# Ionisation mean free path of sputtered metal vapour

## Problem

A metal atom leaves a sputtering target at $x=0$ as a neutral and crosses a plasma with speed $v$. Electron impact can ionise it on the way.

- **(a)** Express the ionisation frequency of the atom through the electron density $n_e$ and a rate coefficient $k(T_e)$.
- **(b)** Derive the probability that the atom is still neutral after a distance $x$, and show that the ionisation mean free path is $\lambda=v/(k n_e)$.
- **(c)** Find the fraction of atoms ionised on a straight path of length $L$, for uniform and for non-uniform electron density.
- **(d)** Evaluate $k(T_e)$ for the cross-section $\sigma(\varepsilon)=\sigma_0(1-E_i/\varepsilon)$ above the threshold $E_i$, and zero below it.
- **(e)** Apply the results to a model of Ti atoms in a conventional dc magnetron plasma.

**Premises.**

1. Until it is ionised, the atom moves in a straight line at constant speed $v$. Collisions with the process gas are left out.
2. The electrons have an isotropic Maxwellian velocity distribution of temperature $T_e$, the same at every point of the path. Their density is steady in time and is not changed by the metal vapour.
3. Ionisation occurs in single electron impacts on ground-state atoms, and different impacts are independent. An atom counts as ionised from its first ionising impact onwards.
4. The atom is slow compared with the electrons that can ionise it, so the relative speed in an impact is replaced by the electron speed $u$.

The notation is $\theta=k_BT_e$ for the electron temperature as an energy, $m_e$ for the electron mass and $\varepsilon=m_eu^2/2$ for the electron energy.

## Solution

### (a) Ionisation frequency

Let $f(u)\,du$ be the fraction of electrons with speed between $u$ and $u+du$, normalised to $\int_0^\infty f\,du=1$. These electrons have density $n_e f(u)\,du$.

By premise 4 the atom is treated as a target at rest with effective area $\sigma(u)$. Electrons of speed $u$ that come from one direction and hit this area within a time $dt$ start in a cylinder of base $\sigma(u)$ and length $u\,dt$. The volume $\sigma(u)\,u\,dt$ is the same for every direction, so summing over directions gives the expected number of ionising impacts from this speed group:

$$
n_e f(u)\,du\;\sigma(u)\,u\,dt .
$$

Integration over all speeds gives $\nu\,dt$, with

$$
\nu=n_e k,\qquad k(T_e)=\int_0^\infty \sigma(u)\,u\,f(u)\,du .
$$

Because the impacts are independent, the probability of two or more in $dt$ is of order $dt^2$. To first order in $dt$, the probability that a neutral atom is ionised in $dt$ is therefore $k n_e\,dt$. The coefficient $k$ has the dimension volume per time.

### (b) Survival probability and mean free path

Let $S(x)$ be the probability that the atom is still neutral at distance $x$, with $S(0)=1$. The atom takes the time $dt=dx/v$ to cross $dx$. To be neutral at $x+dx$ it must be neutral at $x$ and escape ionisation in $dx$:

$$
S(x+dx)=S(x)\left[1-\frac{k n_e}{v}\,dx\right].
$$

The product is justified by independence: impacts in $dx$ do not depend on what happened before $x$. Subtracting $S(x)$ and dividing by $dx$ gives

$$
\frac{dS}{dx}=-\frac{k n_e}{v}\,S .
$$

For uniform $n_e$, separation of variables and the condition $S(0)=1$ give

$$
S(x)=e^{-x/\lambda},\qquad \boxed{\lambda=\frac{v}{k n_e}} .
$$

It remains to show that this decay length is the mean distance to ionisation. The probability that ionisation happens between $x$ and $x+dx$ is $-dS=\lambda^{-1}e^{-x/\lambda}dx$. On an unbounded path the mean distance is

$$
\langle x\rangle=\int_0^\infty \frac{x}{\lambda}\,e^{-x/\lambda}\,dx
=\Big[-x\,e^{-x/\lambda}\Big]_0^\infty+\int_0^\infty e^{-x/\lambda}\,dx=\lambda .
$$

The boundary term vanishes at both ends, so $\lambda$ is the ionisation mean free path.

The speed stands in the numerator because ionisation proceeds at a fixed rate in time: a faster atom covers more distance during the mean neutral lifetime $1/(k n_e)$. Since $v$ is proportional to the square root of the kinetic energy, an atom with four times the energy has twice the mean free path.

### (c) Ionised fraction on a path of length $L$

An atom has been ionised by $x=L$ if it has not survived as a neutral. For many atoms of the same speed, the expected ionised fraction is

$$
\boxed{F=1-S(L)=1-e^{-L/\lambda}} .
$$

At $L=\lambda$ this is $1-1/e$, not 1: some atoms are ionised before they reach $\lambda$ and others after it.

**Non-uniform density.** If $n_e$ depends on $x$, the differential equation of part (b) still holds at each point. Division by $S$ and integration from 0 to $L$ give

$$
\ln S(L)=-\frac{k}{v}\int_0^L n_e(x)\,dx=-\frac{k\,\bar n_e L}{v},
\qquad \bar n_e=\frac1L\int_0^L n_e(x)\,dx .
$$

The coefficient $k$ stands outside the integral because $T_e$ is the same along the path. The boxed fraction thus remains valid with $\lambda=v/(k\bar n_e)$. The shape of the density profile enters through its path average alone.

**Short paths.** Write $z=L/\lambda$. Then $F=\int_0^z e^{-t}\,dt$. For $t\ge 0$ the exponential obeys $1-t\le e^{-t}\le 1$, and integration gives

$$
z-\frac{z^2}{2}\le F\le z .
$$

The linear estimate $F\approx L/\lambda$ therefore exceeds the true fraction by at most $z^2/2$.

### (d) Rate coefficient for the model cross-section

The Maxwellian speed distribution is

$$
f(u)=4\pi u^2\left(\frac{m_e}{2\pi\theta}\right)^{3/2}e^{-m_eu^2/(2\theta)} .
$$

With $\varepsilon=m_eu^2/2$ one has $u\,du=d\varepsilon/m_e$ and $u^2=2\varepsilon/m_e$, so $u^3\,du=2\varepsilon\,d\varepsilon/m_e^2$. Inserting this into the integral for $k$ gives

$$
k=4\pi\left(\frac{m_e}{2\pi\theta}\right)^{3/2}\frac{2}{m_e^2}\int_0^\infty\sigma(\varepsilon)\,\varepsilon\,e^{-\varepsilon/\theta}\,d\varepsilon
=\sqrt{\frac{8}{\pi m_e}}\;\theta^{-3/2}\int_0^\infty\sigma(\varepsilon)\,\varepsilon\,e^{-\varepsilon/\theta}\,d\varepsilon .
$$

For the stated cross-section, $\sigma(\varepsilon)\,\varepsilon=\sigma_0(\varepsilon-E_i)$ above threshold. The substitution $y=\varepsilon-E_i$ yields

$$
\int_{E_i}^\infty\sigma_0(\varepsilon-E_i)\,e^{-\varepsilon/\theta}\,d\varepsilon
=\sigma_0e^{-E_i/\theta}\int_0^\infty y\,e^{-y/\theta}\,dy
=\sigma_0\theta^2e^{-E_i/\theta} .
$$

Hence

$$
k(T_e)=\sigma_0\sqrt{\frac{8\theta}{\pi m_e}}\;e^{-E_i/\theta} .
$$

The square root is the mean electron speed. The exponential contains the threshold. Substitution into the result of part (b) gives

$$
\lambda=\frac{v}{n_e\sigma_0}\sqrt{\frac{\pi m_e}{8\theta}}\;e^{E_i/\theta} .
$$

Taking the logarithm and differentiating at fixed $v$ and $n_e$ gives the sensitivity to electron temperature:

$$
\frac{d\ln\lambda}{d\ln\theta}=-\left(\frac12+\frac{E_i}{\theta}\right).
$$

By contrast, $d\ln\lambda/d\ln n_e=-1$. Whenever $E_i>\theta/2$, a small relative rise in electron temperature shortens $\lambda$ more than the same relative rise in density.

### (e) Illustration: Ti atoms in a dc magnetron plasma

**Data.** The atom has the mass of Ti, 47.867 amu. The path length is 10 cm, the path-averaged electron density is 10¹⁶ m⁻³, and the electron temperature is $\theta=$ 3 eV.

The remaining inputs are assumed model parameters: a kinetic energy of 5 eV, a threshold $E_i=$ 7 eV and a cross-section scale $\sigma_0=$ 5 × 10⁻²⁰ m². The results below belong to this model and are not measured properties of Ti.

**Atom speed.** From the kinetic energy $E$ and the atomic mass $M$, $v=\sqrt{2E/M}=$ 4490 m/s.

**Check of premise 4.** An electron at threshold has speed $u_i=\sqrt{2E_i/m_e}=$ 1.57 × 10⁶ m/s. The electron speed and the relative speed differ by at most $v$. For impacts with relative speed of at least $u_i$, the relative difference is therefore at most $v/u_i=$ 0.00286, which is below one hundredth.

**Rate coefficient.** The mean electron speed is 1.16 × 10⁶ m/s and the threshold factor is $e^{-E_i/\theta}=$ 0.0970. Their product with $\sigma_0$ is $k=$ 5.62 × 10⁻¹⁵ m³/s.

**Mean free path.** The ionisation frequency is $k\bar n_e=$ 56.2 s⁻¹, so

$\lambda=v/(k\bar n_e)=$ **79.9 m**.

**Ionised fraction.** The ratio of path to mean free path is $L/\lambda=$ 0.00125. The fraction ionised is

$F=1-e^{-L/\lambda}=$ **0.125 %**.

In this model fewer than one atom in a hundred is ionised before the end of the path, because the path is much shorter than $\lambda$.

**Density for half ionisation.** Setting $F=1/2$ in part (c) gives $L/\lambda=\ln 2$, and hence

$$
n_{1/2}=\frac{v\ln 2}{kL} .
$$

With the same speed, path and electron temperature, this is 5.54 × 10¹⁸ m⁻³, which is 554 times the path-averaged density used above.

The path-averaged electron density $\bar n_e$ is varied in the plot of the ionised fraction $F$, for three electron temperatures and with the path length fixed at 10 cm, the kinetic energy at 5 eV and the cross-section parameters unchanged. At low density $F$ grows in proportion to $\bar n_e$, and it levels off towards complete ionisation once $\lambda$ is shorter than the path. Hotter electrons reach half ionisation at a lower density.

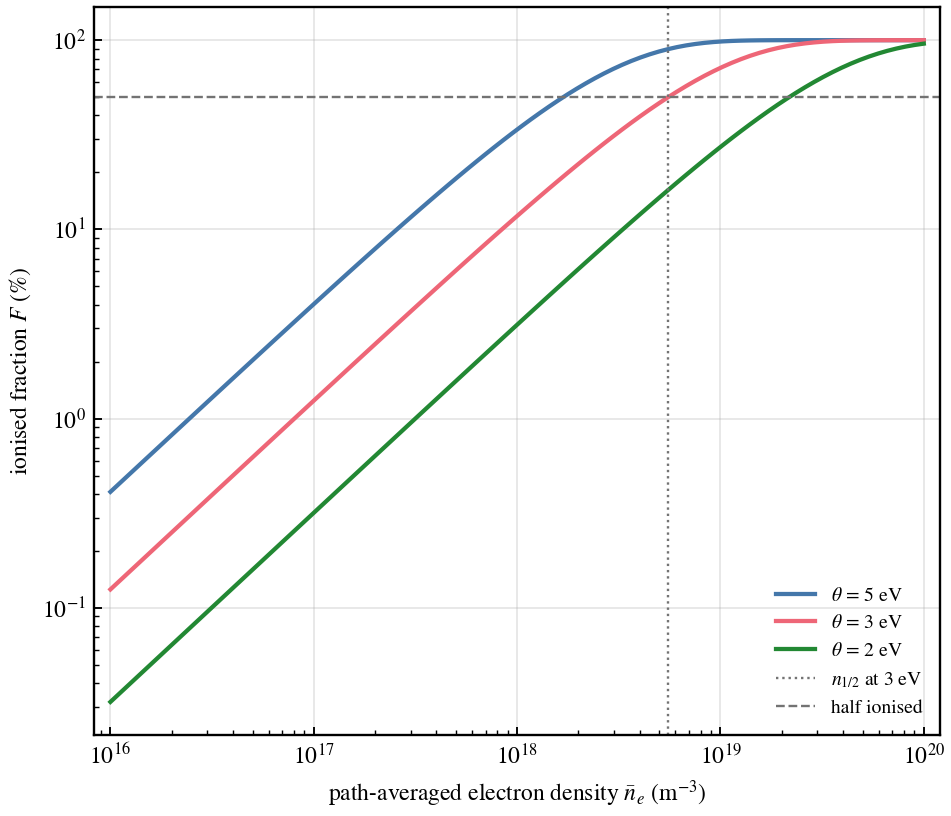

